# Error of a ten-year projection from delayed measurements

A transistor held under bias at high temperature drifts in threshold voltage, and part of the drift recovers before a slow instrument can record it. Here an empirical model, with fitted parameters, describes both drift and recovery. Suppose the shifts measured after 10 s and 1000 s of stress are joined by a power law and extended to ten years. How far off is the projected shift?

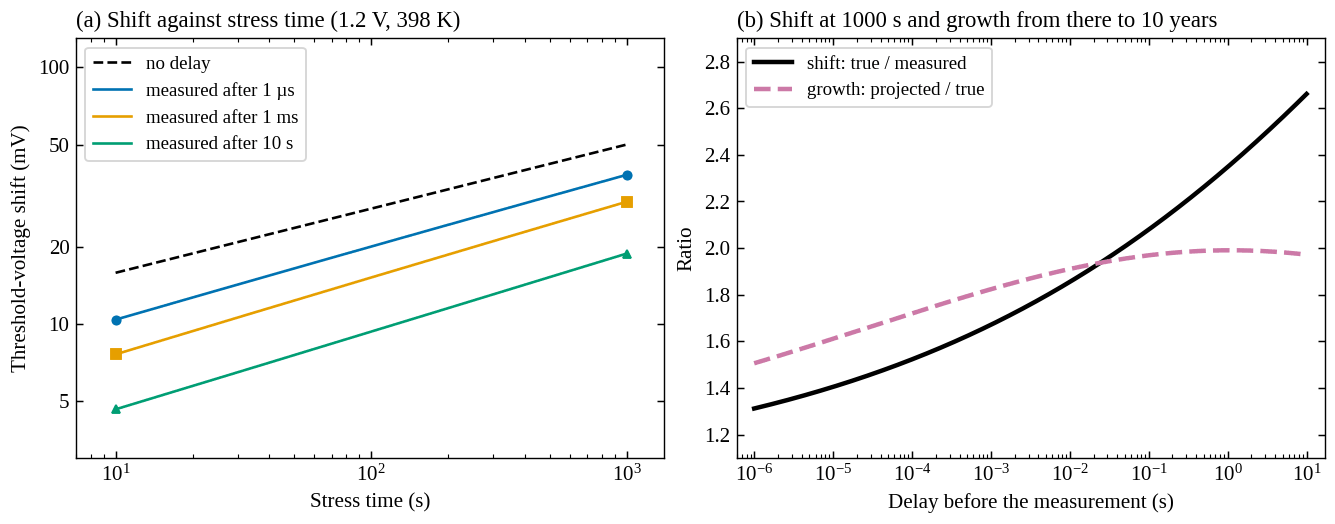

In panel (b), the solid curve $S$ tells how many times too small the measured shift is at 1000 s. The dashed curve $G$ tells by what factor the projection exaggerates the growth from there to ten years. The projected shift divided by the model's true one is therefore

$$R = \frac{G}{S}.$$

**Delay of 10 s.** At the right-hand ends of the curves I read $G = 1.97 \pm 0.02$ and $S = 2.66 \pm 0.02$, so $R = 0.74$. The relative reading errors, 1.0 % and 0.8 %, add at worst to 1.8 %:

$$R = 0.74 \pm 0.01.$$

The projection is about 26 % too low, although the measurement at 1000 s misses more than 60 % of the shift. The steeper slope makes up much of the loss. Panel (a) shows its origin: the gap between the dashed line and each coloured line is wider at 10 s than at 1000 s, because a given delay erases a larger share of a short stress.

**Delay of 1 µs.** Repeat the division at the left-hand ends. $R$ now lies above 1, so the faster measurement projects too large a shift.

**Delay with no net error.** Between these ends, $R = 1$ where the curves cross. Read the delay there, then the height: its inverse is the share of the shift still measured, only about half. The ten-year value comes out right from a wrong starting point and a wrong slope. This cancellation belongs to these stress times and this ten-year target; it doesn't make that delay a generally safe choice.

The run behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
